**Examiner:** A pump–probe trace is to give you the electron–phonon coupling of a weakly heated 20 nm gold-like film. This is a model trace, in which electrons not yet thermalised pass on their energy in roughly 0.4 ps. Each curve is the signal divided by its rate of fall. From which delay would you fit?

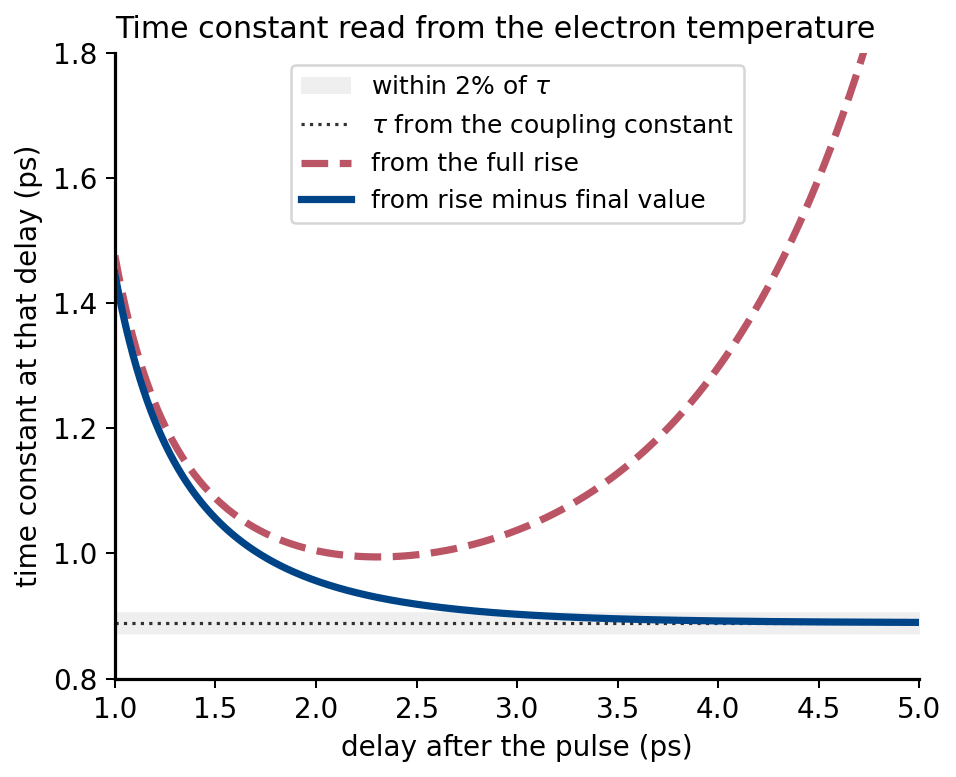

**Student:** At the bottom of the dashed curve. The time constant is stationary there, so the decay is a clean exponential.

**Examiner:** Drop vertically from that minimum to the dotted line, the true time constant $\tau$.

**Student:** There's a gap of about 0.1 ps. The coupling varies as $1/\tau$, so I'd report it roughly a tenth too small. The curve is flat only because one error shrinks as fast as another grows.

**Examiner:** Name them.

**Student:** Early on, the unthermalised electrons still feed heat to the thermal ones and slow their cooling. Later, the film's lasting warmth makes up a growing share of the signal: it adds to the rise but hardly to the fall. The blue curve has that final value subtracted, and its right-hand side no longer turns up.

**Examiner:** So choose your settings for 2% accuracy.

**Student:** Measure the final value separately, around 10 ps, where the decay is over. Subtract it, then fit from where blue enters the grey band, just before 3 ps.

**Examiner:** Your detector is noisy. What would starting at 2 ps instead of 3 ps buy?

**Student:** With $\tau \approx 0.89$ ps, the decaying part is larger by about $e^{1/0.89} \approx 3$. But blue reads about 0.96 ps at 2 ps, some 8% too long. With the final value already fixed, later points only pull the fit closer to $\tau$, so 8% is the most this start would cost me. For ranking materials whose couplings differ twofold, I'd take the stronger signal.

**Examiner:** Would you promise 2% on a real film?

**Student:** No. The model keeps the receiving electrons perfectly thermal. In a real film their distribution is distorted as they cool, which can make the tail several per cent slower, however late I start. And slower thermalisation would move the starting delay to the right.